\section*{Contact timing and tribocorrosive removal of copper}

\textbf{Conventions for all problems.} A patch of copper is touched by abrasive particles at separate instants. A contact has zero duration and returns the whole patch to the same bare state. Between contacts the surface repassivates. The oxidation current density, counted positive, is then a function $i(t)\ge 0$ of the time $t$ since the last contact. It is non-increasing for $t>0$ and has a finite integral over every finite interval. The contact intervals $X_1,X_2,\dots$ are positive, independent and identically distributed, with finite mean $T$; $X$ denotes any one of them. Angle brackets denote the expectation over $X$, and $P$ a probability. The charge density passed in an interval of length $u$ is
\begin{equation}
Q(u)=\int_0^u i(t)\,dt. \label{Q}
\end{equation}

\subsection*{Problem 1: From contacts to a mean current}
Show that the long-run mean current density is $J=\langle Q(X)\rangle/T$.

\textbf{Solution.} First, $\langle Q(X)\rangle$ is finite. For $u\le T$ we have $Q(u)\le Q(T)$. For $u>T$ the current after $T$ is at most $i(T)$, so $Q(u)\le Q(T)+i(T)(u-T)$. In both cases $Q(u)\le Q(T)+i(T)\,u$, and the expectation of the right side is finite.

Start the clock at a contact. Let $S_n=X_1+\dots+X_n$, and let $N$ be the number of later contacts up to time $\tau$. Since $i\ge0$, the charge density $q(\tau)$ passed by then obeys
\begin{equation}
\sum_{j=1}^{N}Q(X_j)\le q(\tau)\le\sum_{j=1}^{N+1}Q(X_j),
\qquad S_N\le\tau<S_{N+1}.
\end{equation}
As $\tau\to\infty$, $N\to\infty$. Divide both chains by $N$. By the strong law of large numbers, $q/N\to\langle Q(X)\rangle$ and $\tau/N\to T$ with probability one. The quotient is
\begin{equation}
J=\lim_{\tau\to\infty}\frac{q(\tau)}{\tau}=\frac{\langle Q(X)\rangle}{T}. \label{J}
\end{equation}

\subsection*{Problem 2: The age of the surface}
Rewrite $J$ as an average of $i(t)$ over the age $t$ of the surface, and find the largest value that the age density can take.

\textbf{Solution.} Age $t$ is reached in an interval if $X>t$. Let $\mathbf 1[X>t]$ be 1 in that case and 0 otherwise. Then
\begin{equation}
Q(X)=\int_0^\infty i(t)\,\mathbf 1[X>t]\,dt .
\end{equation}
The integrand is non-negative, so Tonelli's theorem lets expectation and integral change places:
\begin{equation}
J=\int_0^\infty i(t)\,p(t)\,dt,\qquad p(t)=\frac{P(X>t)}{T}. \label{age}
\end{equation}
For $i=1$ the same exchange gives $\int_0^\infty P(X>t)\,dt=T$. Hence $p$ integrates to one and is a probability density. Since a probability is at most one, $p(t)\le 1/T$.

Regular contacts, $X=T$, give $p=1/T$ for $t<T$ and $p=0$ afterwards. They fill the youngest ages up to the ceiling, and the youngest ages carry the highest current. This suggests that regular timing gives the largest $J$.

\subsection*{Problem 3: The upper bound}
Prove that, among all interval distributions of mean $T$,
\begin{equation}
J\le\frac1T\int_0^T i(t)\,dt, \label{bound}
\end{equation}
and find when equality holds for a strictly decreasing $i$.

\textbf{Solution.} Compare $Q$ with the line through $Q(T)$ of slope $i(T)$:
\begin{equation}
D(u)=Q(T)+i(T)(u-T)-Q(u)=\int_T^u\left[i(T)-i(t)\right]dt. \label{D}
\end{equation}
If $u>T$, the bracket is non-negative and so is $D$. If $u<T$, the bracket is non-positive, but the integral runs backwards, so again $D\ge0$. Take the expectation of $D(X)$. The linear term vanishes because $\langle X\rangle=T$, which leaves
\begin{equation}
\langle Q(X)\rangle=Q(T)-\langle D(X)\rangle\le Q(T).
\end{equation}
Division by $T$ gives \eqref{bound}. Regular contacts attain the bound, since for them $X=T$ and $D(T)=0$.

For strictly decreasing $i$, $D(u)>0$ at every $u\ne T$. A non-negative quantity has zero expectation if and only if it vanishes with probability one. Equality therefore requires $X=T$ with probability one.

\subsection*{Problem 4: Exponential repassivation}
Let the current decay from $i_0$ to a passive value $i_p$, with $i_0>i_p\ge0$ and time constant $s$:
\begin{equation}
i(t)=i_p+(i_0-i_p)\,e^{-t/s}. \label{exp}
\end{equation}
Find $J$ for a general interval distribution and for regular contacts.

\textbf{Solution.} Integration of \eqref{exp} gives
\begin{equation}
Q(u)=i_pu+(i_0-i_p)\,s\left(1-e^{-u/s}\right).
\end{equation}
Insert this in \eqref{J} and write $r=T/s$:
\begin{equation}
J=i_p+\frac{i_0-i_p}{r}\left(1-\left\langle e^{-X/s}\right\rangle\right). \label{laplace}
\end{equation}
At a given mean interval $T$, the timing enters only through the number $\langle e^{-X/s}\rangle$. It weights short intervals most: a contact that follows closely on another strikes a surface that is still active, and it brings little additional charge. For regular contacts,
\begin{equation}
J_{\rm reg}=i_p+(i_0-i_p)\,\frac{1-e^{-r}}{r}. \label{reg}
\end{equation}

\subsection*{Problem 5: Poisson contacts and a false average}
(a) Find $J$ for Poisson contacts. (b) A candidate averages the current of each interval, $Q(X)/X$, with equal weight per interval. Show that this reverses the conclusion of Problem 3 for the law \eqref{exp}.

\textbf{Solution.} (a) Poisson contacts have $P(X>t)=e^{-t/T}$. Equation \eqref{age} gives
\begin{equation}
J_{\rm Poi}=i_p+\frac{i_0-i_p}{T}\int_0^\infty e^{-t/s-t/T}\,dt
=i_p+\frac{i_0-i_p}{1+T/s}. \label{poi}
\end{equation}

(b) With $v=u/s$,
\begin{equation}
\frac{Q(u)}{u}=i_p+(i_0-i_p)\int_0^1e^{-vy}\,dy .
\end{equation}
Each $e^{-vy}$ is convex in $v$, so the integral is convex too. Jensen's inequality then gives $\langle Q(X)/X\rangle\ge Q(T)/T$, the opposite direction. For Poisson contacts $\langle e^{-yX/s}\rangle=1/(1+ry)$, and the false average is
\begin{equation}
\left\langle\frac{Q(X)}{X}\right\rangle=i_p+(i_0-i_p)\,\frac{\ln(1+r)}{r}.
\end{equation}
The error lies in the weights. A mean over time must weight each interval by its length, which turns $\langle Q(X)/X\rangle$ into $\langle Q(X)\rangle/\langle X\rangle$.

\subsection*{Problem 6: More regular and less regular timing}
(a) Let $X$ be the sum of $k$ independent exponentially distributed stages, each of mean $T/k$. Show that $J$ rises with $k$ from the Poisson to the regular value. (b) Let $X=T/m$ with probability $m/(m+1)$ and $X=mT$ with probability $1/(m+1)$, where $m$ is a positive integer. Find the limit of $J$ for $m\to\infty$.

\textbf{Solution.} (a) The variance of $X$ is $k(T/k)^2=T^2/k$, so the timing becomes more regular as $k$ grows. The expectation of a product of independent factors is the product of their expectations:
\begin{equation}
\left\langle e^{-X/s}\right\rangle=\left(1+\frac rk\right)^{-k}. \label{gamma}
\end{equation}
Treat $k$ as continuous and put $w=r/k$. Then
\begin{equation}
\frac{d}{dk}\left[k\ln\left(1+\frac rk\right)\right]=\ln(1+w)-\frac{w}{1+w}.
\end{equation}
The right side is zero at $w=0$ and has the derivative $w/(1+w)^2>0$, so it is positive. Thus \eqref{gamma} falls with $k$, and by \eqref{laplace} $J$ rises. At $k=1$ it equals $J_{\rm Poi}$. For $k\to\infty$, \eqref{gamma} tends to $e^{-r}$ and $J$ to $J_{\rm reg}$.

(b) The mean is $[T+mT]/(m+1)=T$, as required. Here
\begin{equation}
\left\langle e^{-X/s}\right\rangle=\frac{m\,e^{-r/m}+e^{-mr}}{m+1}\longrightarrow1, \label{burst}
\end{equation}
so $J\to i_p$. These contacts come in bursts separated by long pauses, during which the surface is passive. At a fixed mean interval, the timing can therefore bring the mean current as close to $i_p$ as desired.

\subsection*{Problem 7: Where regularity gains most}
Define $g$ as the ratio of the active parts of the two currents, $g=(J_{\rm reg}-i_p)/(J_{\rm Poi}-i_p)$. Find its maximum over $r=T/s$.

\textbf{Solution.} From \eqref{reg} and \eqref{poi},
\begin{equation}
g(r)=\frac{(1+r)(1-e^{-r})}{r},\qquad
g'(r)=\frac{e^{-r}}{r^2}\left(1+r+r^2-e^r\right). \label{g}
\end{equation}
Let $h(r)=e^r-1-r-r^2$. Then $h(0)=h'(0)=0$ and $h''(r)=e^r-2$, which changes sign once, from negative to positive. So $h'$ first falls below zero and later crosses zero once. The same then holds for $h$, and $g$ has one stationary point $r_*>0$, a maximum. It satisfies
\begin{equation}
e^{r_*}=1+r_*+r_*^2,\qquad g(r_*)=\frac{(1+r_*)^2}{1+r_*+r_*^2}.
\end{equation}
The numerical solution is $r_*=$ 1.793, with $g(r_*)=$ 1.298. In both limits, $r\to0$ and $r\to\infty$, $g\to1$. For very frequent contacts the surface stays active under either timing. For very rare contacts almost every interval is long enough to yield the full transient charge $(i_0-i_p)s$.

$r=T/s$ is varied in the figure, which shows the active part $J-i_p$ for regular contacts and for the stage model with $k=2$ and $k=4$, each divided by the Poisson value at the same $r$. The gain from regularity is largest at intermediate $r$, peaks at $r_*$ for regular contacts, and fades towards both ends. The stage curves lie between the Poisson line and the regular curve, and the one for $k=4$ is the higher of the two.

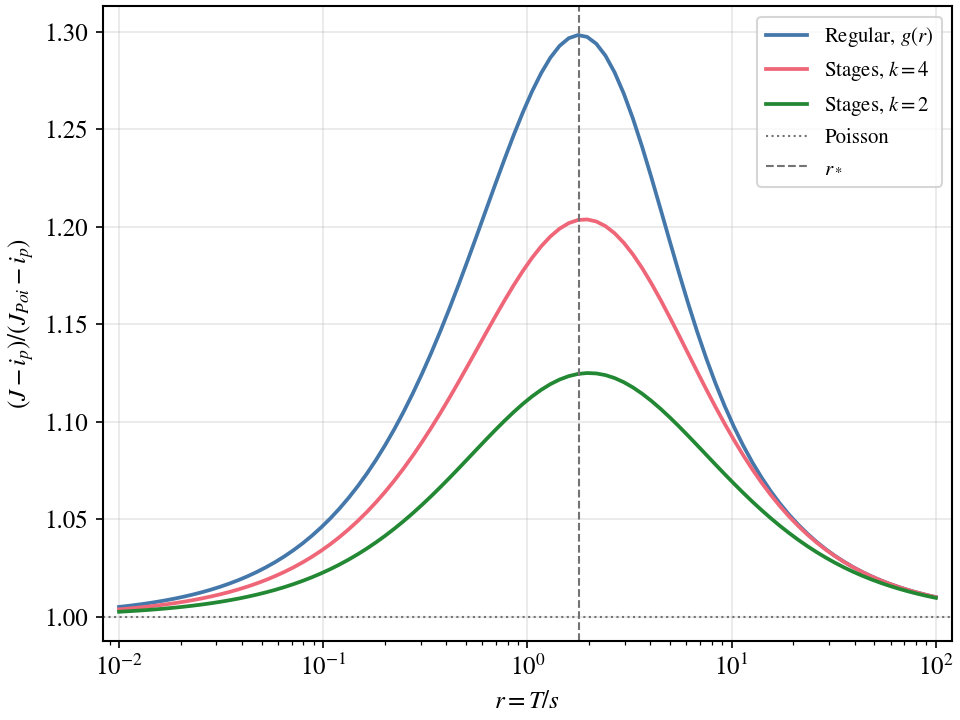

\subsection*{Problem 8: Benzotriazole-inhibited copper}
Copper in a slurry with benzotriazole is modelled by \eqref{exp} with $s=$ 1 ms and a mean contact interval $T=$ 10 ms. The current densities are assumed to be $i_0=$ 20 mA/cm$^2$ and $i_p=$ 0.2 mA/cm$^2$. The whole current is taken to oxidise copper, with an assumed $z=$ 2 electrons per atom, and all oxidised copper is taken to leave the surface. Metal torn out without oxidation is not counted. The atomic mass is $m_{\rm Cu}=$ 63.546 amu.

(a) Find the mean current density and the removed mass per area and time for regular and Poisson contacts. Compare them with the stage model for $k=2$ and $k=4$ and with bursts of $m=$ 10. (b) Which mean interval would Poisson contacts need to match the regular ones?

\textbf{Solution.} (a) Each removed atom carries the charge $ze$, where $e$ is the elementary charge. The mass removal rate per area is therefore
\begin{equation}
\dot m=\frac{m_{\rm Cu}\,J}{z\,e}. \label{mass}
\end{equation}
It is proportional to $J$, so the bound \eqref{bound} applies to removal as well. With $r=$ 10, equations \eqref{reg}, \eqref{poi}, \eqref{gamma} and \eqref{burst}, the last two inserted in \eqref{laplace}, give:

\begin{center}
\begin{tabular}{lcc}
\hline
Timing & $J$ (mA/cm$^2$) & $\dot m$ (mg m$^{-2}$ s$^{-1}$)\\
\hline
Bursts, $m=$ 10 & 1.518 & 4.998\\
Poisson & 2.000 & 6.586\\
Stages, $k=2$ & 2.125 & 6.998\\
Stages, $k=4$ & 2.167 & 7.135\\
Regular & 2.180 & 7.179\\
\hline
\end{tabular}
\end{center}

All five rows have the same number of contacts per unit time in the long run. Regular contacts remove the most, 9.00 \% more than Poisson contacts. The stage model with $k=2$ already closes 69.5 \% of the gap between the two. The ratio of the active parts is $g=$ 1.100. This lies below the maximum of Problem 7, because $r$ exceeds $r_*$.

(b) Let $T_P$ be the required Poisson mean. Equating the active parts of \eqref{poi} and \eqref{reg} gives
\begin{equation}
\frac{s}{s+T_P}=\frac{s}{T}\left(1-e^{-T/s}\right)
\quad\Rightarrow\quad
T_P=\frac{T}{1-e^{-T/s}}-s .
\end{equation}
The result is $T_P=$ 9.00 ms. Poisson contacts must come 1.11 times as often as regular ones to remove copper at the same rate. This factor depends on $T/s$ alone, so the assumed values of $i_0$, $i_p$ and $z$ do not affect it.